**(a), left edge, at the dashed line.** In this model of a thin metal line, flowing electrons push atoms to the right, stretching the metal left behind. Then a void opens at the cathode end. Its free surface can't hold tension, so black gives way to white. The stretched metal beyond draws atoms from the void's edge, and the void lengthens.

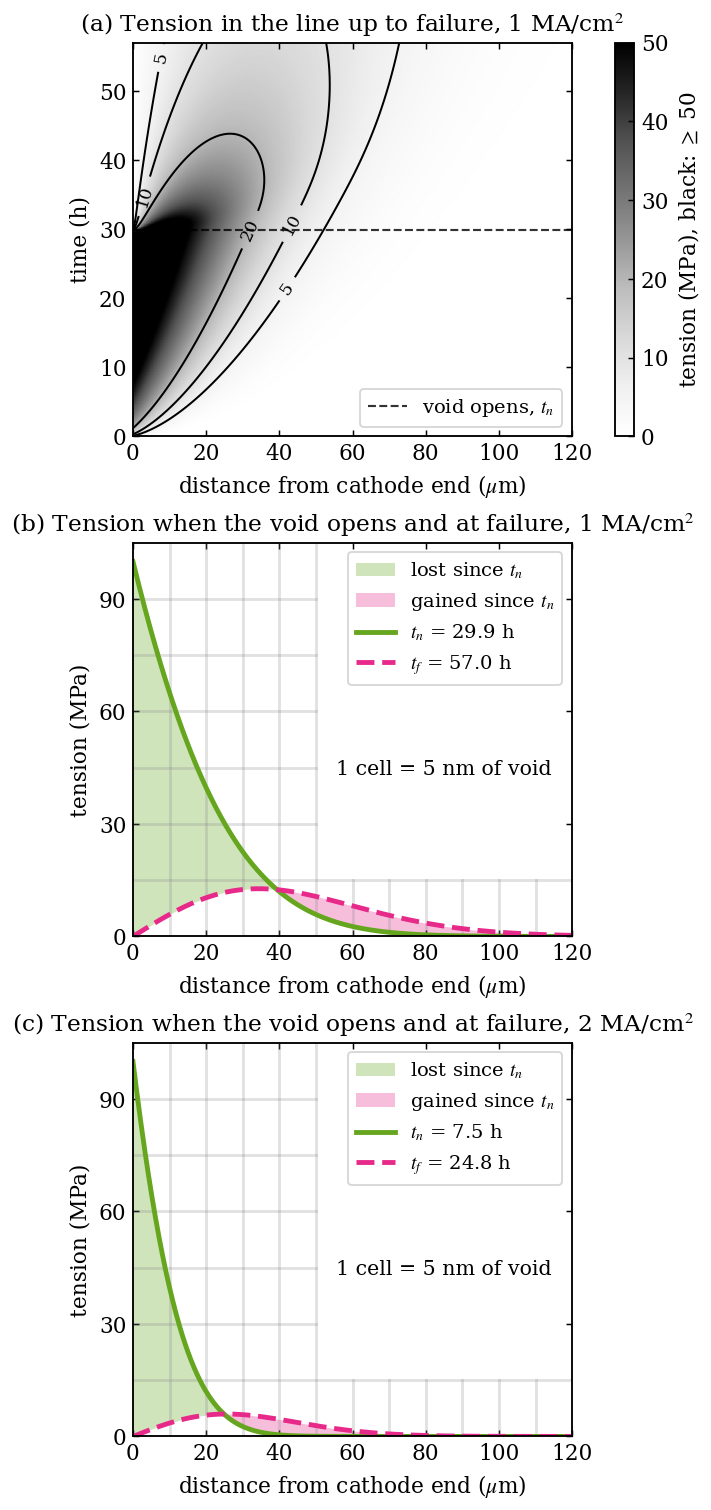

**(b), green shading.** Tension fell here because more atoms arrived than left. Count the cells, piecing together the partial ones.

**(b), pink shading.** Tension rose here, so this much of the green loss only moved along the line. Subtract it. About eight cells remain: 40 nm of void, paid for by stored tension.

**(b), the two times in the legend.** The line counts as failed when the void is 100 nm long, a chosen round value. The electrons' steady push must have supplied the other 60 nm, in $57.0-29.9=27.1$ h. That push alone therefore moves atoms at about $60/27.1\approx2.2$ nm per hour, a speed plotted nowhere.

**(c), both shadings.** The current is doubled, and failure still means 100 nm. Count again, and use this panel's times. Twice the push should give twice the speed. Does your count agree?